An atom with one unpaired electron sits 3.0 Å from a metal. In a mean-field model, where each electron feels only the average of the others, the atom keeps part of its magnetic moment, and doing so lowers its energy by more than $kT$ at room temperature. Many would conclude:

> **"The gain beats $kT$, so the moment at 3.0 Å is safe."**

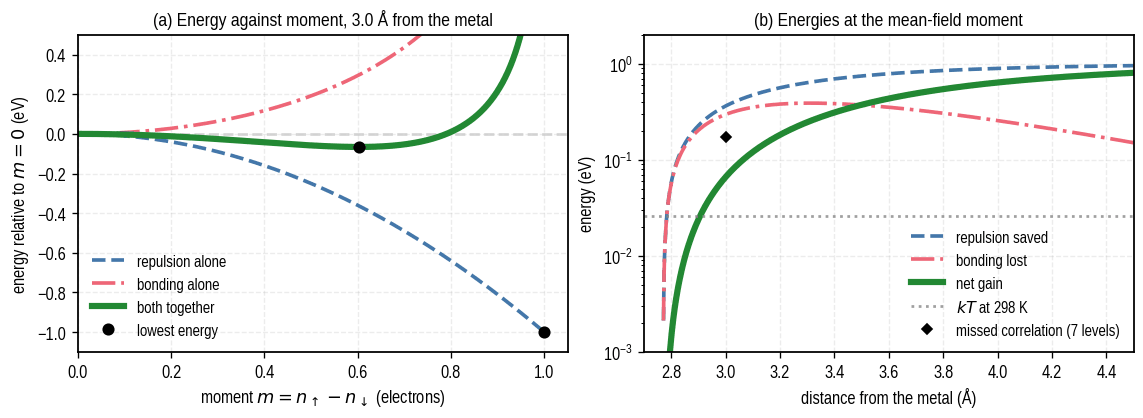

The part that limits this claim is the vertical line at 3.0 Å in panel (b). Measure two steps along it: from the dotted $kT$ line up to the green curve, then from the green curve up to the black diamond. They are almost equally long. On a logarithmic axis, equal steps are equal factors, so the gain is beaten by the diamond about as clearly as it beats $kT$.

The diamond is the energy that mean field misses because it ignores how the two spins avoid each other from moment to moment. It comes from an exact solution with the metal reduced to seven levels, and is probably a few hundredths of an eV too high. Lowering it by that much still leaves it above the green curve. The exact solution has no permanent moment at all, and the same is known for this model with an infinite metal. What survives is a moment that fluctuates between up and down.

Why is the gain so easily overtaken? Panel (a) shows its origin. At the moment where the green curve is lowest, compare its depth with that of the blue curve directly below. Repulsion alone would give about 0.36 eV, but the green well is only about 0.07 eV deep. Some four fifths of the saving is paid back as lost bonding. The gain is a small remainder of two larger energies, so an error smaller than either of them can outweigh it.

The balance changes with distance:

- **Close in:** the blue and salmon curves in (b) nearly merge, and the cancellation is almost complete. Find where green dips below the dotted line: nearer the metal than that, the gain fails even the $kT$ test.
- **Where green crosses salmon:** the gain equals the bonding lost, so exactly half of the saved repulsion is kept.
- **At 4.5 Å:** lost bonding is down to about 0.15 eV, against a gain of about 0.8 eV. Repulsion now dominates.

Back at 3.0 Å, temperature hardly matters to the electrons themselves. Contact with the metal broadens the atom's level to a half-width of about 0.9 eV, over thirty times $kT$. Room temperature therefore raises the repulsion needed for a mean-field moment there by only about 0.3%.

The parameters are round numbers, not fitted to a real atom, and the metal's band is taken as very wide. At 3.0 Å in this model, the energy to worry about is correlation, not $kT$.